# Phantom nuclei and the growth law

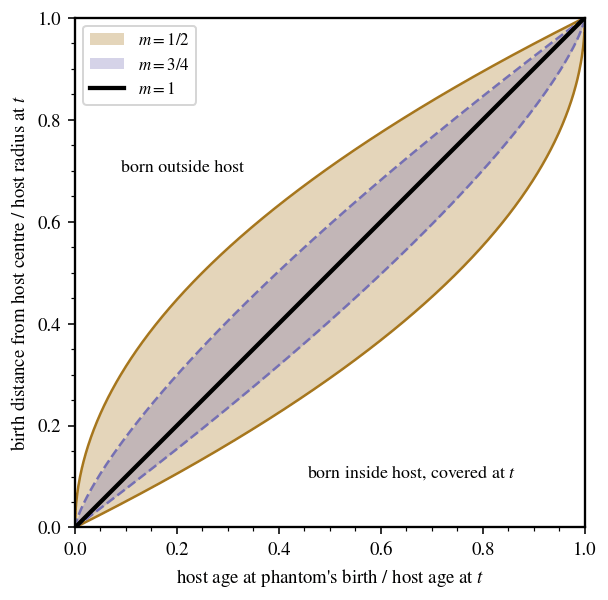

The **phantom-nucleus method** calculates how much of a material remains untransformed while domains nucleate at random, grow and run into one another. An example is a ferroelectric film whose polarization is being reversed by a field. Real nuclei appear only in unswitched area, so each birth depends on all earlier ones. The method removes this dependence by letting nuclei appear in switched area too, at the same rate. These extra nuclei are the phantoms, and the domain in which a phantom is born is its host.

All births are then independent. Give each nucleus, real or phantom, the full disc that it would fill if it grew alone. If $K$ is the expected number of such discs over a point at time $t$, the probability that none covers it is $e^{-K}$. This equals the true unswitched fraction if two conditions hold:

1. Every point in a real nucleus's full disc has really switched, even where another domain blocked the way.
2. The phantoms' discs cover nothing new.

The figure tests the second condition for one host and one phantom, from the geometry of growing circles. The first depends on how real domains block one another.

## Reading the map

Let every domain start with negligible size and have the radius $R(a)=c\,a^m$ at age $a$, where $c$ is a constant. The exponent $m$ is the setting: $m=1$ means constant wall speed, and $m<1$ means growth that slows with age. Call the horizontal coordinate $x$ and the vertical one $y$. Two conditions divide the map:

- The phantom is born inside the host if $y\le x^m$. This is the upper edge of each band.
- Its whole disc lies inside the host at time $t$ if $y+(1-x)^m\le 1$. This is the lower edge.

A point within a band is therefore a phantom that was born inside its host and now sticks out of it. The height of the point above the lower edge is the length by which it protrudes, in units of the host's present radius.

For a phantom born right at the host's wall, this length is the full height of the band. At $x=0.5$ the olive band is about 0.4 high, so such a phantom reaches 0.4 host radii beyond the host. The same measurement between the dashed lines gives the protrusion for $m=3/4$, which is less than half as large.

## What the exponent does

**Constant speed, $m=1$.** Both edges become the black diagonal and the band has no area. A phantom born at the wall keeps pace with it, and one born deeper inside stays behind it. Blocking does no harm either: a domain that gets in another's way moves on at the same speed and reaches the points beyond first. Both conditions hold, so the method is exact. For nucleation rate $J$ per unit area and wall speed $v$ it gives $K=\pi Jv^2t^3/3$.

**Slowing growth, $m<1$.** A young phantom grows faster than the old wall around it. How many escape? Nuclei fall evenly over area, so a ring at distance $y$ receives a number proportional to $y$, and points high on the map count for more. The share of phantoms that protrude at time $t$ is

$$
1-\frac{\int_0^1\left[1-(1-x)^m\right]^2dx}{\int_0^1x^{2m}\,dx}.
$$

For $m=1/2$ this is $1-\frac{1/6}{1/2}=\frac23$, although the olive band takes up only half of the area below its upper edge. For $m=3/4$ the share is about 0.36.

**Accelerating growth, $m>1$.** This case is not drawn. Here $x^m+(1-x)^m\le1$, so the two edges change places and no phantom leaves its host. Yet the method is not exact, because the first condition fails: a young, slow domain can block an old, fast one, and points behind it switch later than the full discs suggest.

## Following one phantom

The map also shows what happens as time passes. A phantom born at a fraction $f$ of the host's radius at that moment starts on the right-hand border at height $f$. As $t$ increases, both coordinates shrink, and the point moves left along $y=f\,x^m$, a copy of the upper edge reduced in height by the factor $f$.

Take $m=1/2$ and $f=0.5$. Halving the heights of the upper olive curve gives a track that meets the lower olive curve at $y=0.4$. The value of $x$ at that meeting point is the host's age at the phantom's birth divided by its age when the phantom breaks out. Its reciprocal shows that the host needs to become only a little over one and a half times as old. For $m=3/4$ the same starting position leads to a crossing near $x=0.18$, when the host is between five and six times as old.

The lower left corner shows how every such track ends. For $m<1$ the upper edge leaves the origin vertically, and so does any reduced copy of it, while the lower edge starts with the finite slope $m$. Every phantom not born exactly at the host's centre therefore breaks out eventually, if growth continues long enough.

## Consequences for use

With $m<1$, phantoms can add false coverage, and an old, slow domain can block a young, fast one. With $m>1$ only blocking matters. In both cases $e^{-K}$ can fall below the true unswitched fraction. The error may still be small, because other domains may already cover the area in question.

What matters is dependence on *age*. If a changing field speeds up or slows down all walls together, old and young walls still move equally fast at each moment, and both conditions hold.